Renormalised PT2 and its size behaviour

Conventions. The Hamiltonian H is real and the determinants are orthonormal. A selected CI step has a variational space P, in which H has a nondegenerate lowest eigenvalue E_var with normalised eigenvector Ψ. Determinants outside P carry the label a, and their number is finite. Define

Vₐ = ⟨a|H|Ψ⟩,  Δₐ = Hₐₐ − E_var,  cₐ = −Vₐ/Δₐ.

All Δₐ are taken to be positive, and at least one Vₐ differs from zero. The Epstein–Nesbet second-order energy and the squared norm of the first-order function are

E_PT2 = −Σₐ Vₐ²/Δₐ,  N = Σₐ cₐ² = Σₐ Vₐ²/Δₐ².

Energies are in hartree (Eh), with 1 mEh = 10⁻³ Eh.

Problem 1. The Brillouin–Wigner equation

Restrict H to the space spanned by Ψ and the external determinants, and drop the couplings between different external determinants. Find the equation for the lowest eigenvalue E_var + δ, and show that it has one negative root.

Solution. Write the eigenvector as Ψ + Σₐ xₐ|a⟩. After subtraction of E_var, the rows of the eigenvalue equation are

Σₐ Vₐxₐ = δ,
Vₐ + Δₐxₐ = δxₐ.

The second row gives xₐ = Vₐ/(δ − Δₐ). Inserted in the first, it gives

δ = Σₐ Vₐ²/(δ − Δₐ) = Σₐ Vₐ²/(E_var + δ − Hₐₐ).

An eigenvector without a component on Ψ would need δ = Δₐ > 0 for some a, so each negative eigenvalue obeys this equation.

To count the negative roots, define

f(δ) = δ + Σₐ Vₐ²/(Δₐ − δ).

The roots of f are the solutions. For δ ≤ 0,

f′(δ) = 1 + Σₐ Vₐ²/(Δₐ − δ)² > 0.

Moreover f(0) = −E_PT2 > 0, and f tends to −∞ as δ → −∞. Hence f has one negative root, called δ_BW below. It is the lowest eigenvalue of the restricted matrix, measured from E_var.

Problem 2. Linearisation

Expand the equation to first order in δ on its right-hand side and solve for δ.

Solution. For |δ| < Δₐ the geometric series gives

Vₐ²/(δ − Δₐ) = −Vₐ²/Δₐ − δVₐ²/Δₐ² − δ²Vₐ²/Δₐ³ − …

Summation over a and truncation after the linear term give

δ = E_PT2 − Nδ.

The solution is the renormalised second-order energy

E_rPT2 = Z E_PT2,  Z = 1/(1 + N) = 1/(1 + Σₐ cₐ²).

The same value follows from one Newton step for f from δ = 0, since −f(0)/f′(0) = E_PT2/(1 + N). The factor Z is also the weight of Ψ in the normalised function Ψ + Σₐ cₐ|a⟩, because that function has squared norm 1 + N before normalisation.

Problem 3. Bounds and order of the error

Show that E_PT2 < δ_BW < E_rPT2 < 0. Then find the leading difference between δ_BW and E_rPT2 when all couplings Vₐ are scaled by a small factor λ.

Solution. Since δ_BW is negative, each denominator in

δ_BW = −Σₐ Vₐ²/(Δₐ − δ_BW)

is larger than Δₐ. Therefore δ_BW > E_PT2.

For the other bound, use the second derivative

f″(δ) = 2Σₐ Vₐ²/(Δₐ − δ)³ > 0 for δ ≤ 0.

The function is strictly convex there, so it lies above its tangent at δ = 0 for every δ < 0. The tangent vanishes at E_rPT2, hence f(E_rPT2) > 0. As f increases and vanishes at δ_BW, it follows that δ_BW < E_rPT2.

For the order, keep the quadratic term of the series:

(1 + N)δ_BW = E_PT2 − δ_BW² Σₐ Vₐ²/Δₐ³ − …

Here E_PT2 and N are of order λ², and δ_BW = E_PT2 + O(λ⁴). Thus

δ_BW − E_rPT2 = −E_PT2² Σₐ Vₐ²/Δₐ³ + O(λ⁸).

The leading difference is of order λ⁶. The linearised result therefore reproduces δ_BW through order λ⁴.

A single perturber with coupling V and gap Δ shows the coefficient. Its root is δ_BW = Δ/2 − √(Δ²/4 + V²), while E_rPT2 = −V²Δ/(Δ² + V²). The expansions are

δ_BW = −V²/Δ + V⁴/Δ³ − 2V⁶/Δ⁵ + …
E_rPT2 = −V²/Δ + V⁴/Δ³ − V⁶/Δ⁵ + …

Their difference is −V⁶/Δ⁵ at leading order, as the general formula requires.

Problem 4. Noninteracting copies

Take M identical copies without mutual interaction. Each orbital is localised on one copy, and each copy keeps its electron number. The reference Φ is the antisymmetrised product of the M functions Ψ. The perturbers |A,a⟩ have copy A in the external determinant a and all other copies in Ψ. With e and n denoting E_PT2 and N of one copy, find E_PT2, N and E_rPT2 for M copies.

Solution. On one copy, Ψ is an eigenvector within P, so

HΨ = E_varΨ + Σₐ Vₐ|a⟩.

The total Hamiltonian is a sum over copies. Applied to the product it gives

HΦ = M E_var Φ + Σ_A Σₐ Vₐ|A,a⟩.

The perturbers |A,a⟩ thus exhaust the functions coupled to Φ. The diagonal energy of |A,a⟩ is Hₐₐ + (M − 1)E_var, and its distance from M E_var is again Δₐ. Every copy contributes the same two sums:

E_PT2(M) = M e,  N(M) = M n.

The second-order energy is additive, but the norm in the denominator of Z is additive too. Hence

E_rPT2(M) = M e/(1 + M n).

For M → ∞ the total renormalised correction saturates:

E_rPT2(M) → e/n = −Δ̄,  Δ̄ = Σₐ cₐ²Δₐ/Σₐ cₐ².

The limit is minus the mean gap, weighted with the first-order amplitudes squared. The correction per copy, e/(1 + M n), tends to zero. Half of the additive PT2 energy is lost when M n = 1.

Problem 5. Determinants on the spectator copies

Let the variational space of two copies be the product of their spaces P, and write Ψ = Σ_I C_I|I⟩. Replace the perturbers of Problem 4 by single determinants |a,I⟩, in which the spectator copy is in determinant I. Is E_PT2 still additive?

Solution. The coupling of |a,I⟩ to ΨΨ is VₐC_I, because a is orthogonal to Ψ. The energy denominator contains the spectator determinant:

Hₐₐ + H_II − 2E_var = Δₐ + (H_II − E_var).

With either copy excited, the sum is

E_PT2^det = −2Σₐ Vₐ² Σ_I C_I²/(Δₐ + H_II − E_var).

By the variational principle H_II ≥ E_var. If Ψ is a single determinant, then H_II = E_var for its determinant, and the sum equals 2e. If Ψ has several determinants, each I with C_I ≠ 0 has H_II > E_var, since equality would make |I⟩ itself the nondegenerate eigenvector. Then |E_PT2^det| < 2|e|, and additivity is lost before any renormalisation.

A three-determinant model shows the effect. Two determinants in P have assumed diagonal energies 0 and 1 Eh and an assumed coupling of 0.3 Eh. One external determinant, at an assumed 1.5 Eh, couples to the first of them with an assumed 0.1 Eh. For two copies the determinant sum is −10.9 mEh, while 2e is −11.7 mEh.

The law M e/(1 + M n) therefore rests on one of two premises: a single-determinant Ψ on each copy, or perturbers that keep the spectators in Ψ. The second premise is used below, and it coincides with the first when P holds one determinant.

Problem 6. Does the saturation come from the linearisation?

Solve the Brillouin–Wigner equation for M copies in the limit M → ∞ without linearising it.

Solution. In the space of Problem 4 the functions |A,a⟩ on different copies do not couple. With y = −δ_BW(M) > 0 the equation reads

y = M Σₐ Vₐ²/(Δₐ + y).

If y stayed below a bound B for arbitrarily large M, the right-hand side would be at least M Σₐ Vₐ²/(Δₐ + B) and would exceed B. Hence y grows without bound. Multiplication by y/M gives

y²/M = Σₐ Vₐ² y/(Δₐ + y) → Σₐ Vₐ².

The root therefore behaves as

δ_BW(M) → −√M · (Σₐ Vₐ²)^½.

The full equation grows as √M, and its linearised form saturates. Both lose the correction per copy. Saturation is thus a consequence of linearising, whereas the loss of additivity is already present in the Brillouin–Wigner equation: its denominator contains the correction δ of the whole system although one copy is excited.

Linearising the Brillouin–Wigner equation for M copies is illustrated in the figure for a single perturber per copy, with coupling V and gap Δ. The total corrections, in units of Δ, are plotted against MV²/Δ², so that no further parameter has to be fixed. The full root falls behind the additive PT2 energy but keeps growing in magnitude, while the linearised result levels off towards −Δ.

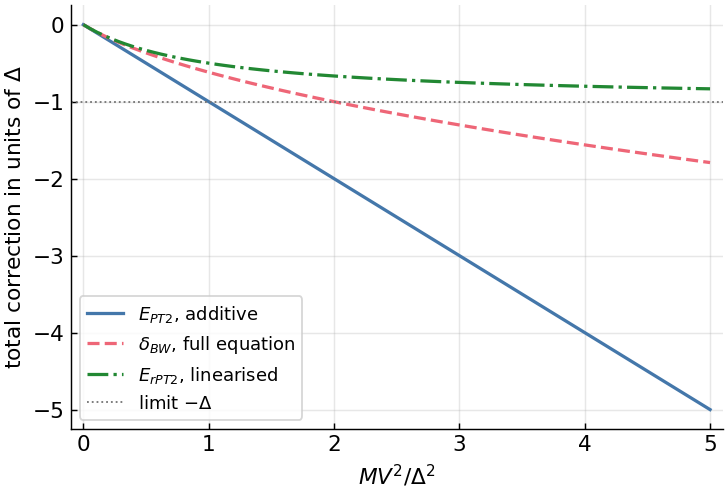

Problem 7. A CIPSI sequence for silane-like molecules

Consider M closed-shell molecules of the process gas silane, SiH₄, with no mutual interaction. Each is represented by a model Hamiltonian, so the numbers are those of the model and not of silane. Its reference determinant has energy 0. It couples to 40 excited determinants (an assumed number), k = 1, 2, …, with

w_k = w/√k,  D_k = D + g k,

where w_k is the coupling and D_k the diagonal energy. The assumed parameters are w = 0.15 Eh, D = 1 Eh and g = 0.05 Eh. Excited determinants do not couple to each other.

Follow the selection with p = 0, 4, 8 and 12 excited determinants in P. Which of these spaces is the first for which the renormalised correction per molecule changes by less than 1 mEh between M = 1 and M = 10?

Solution. The selection criterion is the magnitude of each determinant's contribution to E_PT2. With E_p the lowest eigenvalue in P and C₀² the weight of the reference determinant, this is

C₀² w_k²/(D_k − E_p).

It decreases with k, since w_k² falls and D_k rises. The selection therefore takes k = 1, …, p. The eigenvalue equation in P has the form found in Problem 1, which gives

E_p = −Σ_{k≤p} w_k²/(D_k − E_p),
C₀² = 1/[1 + Σ_{k≤p} w_k²/(D_k − E_p)²].

The external determinants couple to Ψ through the reference determinant alone, so Vₖ = C₀w_k and

e = −C₀² Σ_{k>p} w_k²/(D_k − E_p),
n = C₀² Σ_{k>p} w_k²/(D_k − E_p)².

The table lists the results per molecule, with all energies in mEh. The last three columns are e/(1 + M n).

p | E_p | e | n | M = 1 | M = 10 | M = 100
0 | 0 | −71.9 | 0.0574 | −68.0 | −45.7 | −10.7
4 | −41.3 | −27.3 | 0.0166 | −26.9 | −23.4 | −10.3
8 | −51.4 | −17.0 | 0.00890 | −16.8 | −15.6 | −8.97
12 | −56.7 | −11.6 | 0.00547 | −11.5 | −11.0 | −7.49

The change per molecule between one copy and M copies is

d = e/(1 + M n) − e/(1 + n) = |e|(M − 1)n/[(1 + n)(1 + M n)].

For M = 10 it is 22.3 mEh at p = 0, 3.44 mEh at p = 4, 1.24 mEh at p = 8 and 0.538 mEh at p = 12. The first space that meets the condition is p = 12.

For M = 10 the sequence reduces the size error through both factors in d, as |e| and (M − 1)n/[(1 + n)(1 + M n)] fall together. It does not remove the saturation at fixed p. At p = 0 the total correction tends to e/n = −1.25 Eh, and half of the additive PT2 energy is lost at M = 1/n = 17.4. At p = 12 the latter number has risen to 183.

The one-molecule energies can be compared with the lowest eigenvalue of the full model matrix, −68.21 mEh. At p = 0 this eigenvalue is δ_BW itself, because P holds one determinant and the external determinants do not couple. The bounds of Problem 3 then place it between e = −71.92 mEh and e/(1 + n) = −68.01 mEh. For M molecules the full energy is M times the one-molecule eigenvalue, since the Hamiltonian is a sum over molecules. The renormalised correction evaluated for the whole assembly does not share this proportionality. Evaluating Z for each molecule and adding the corrections gives M e/(1 + n), which does.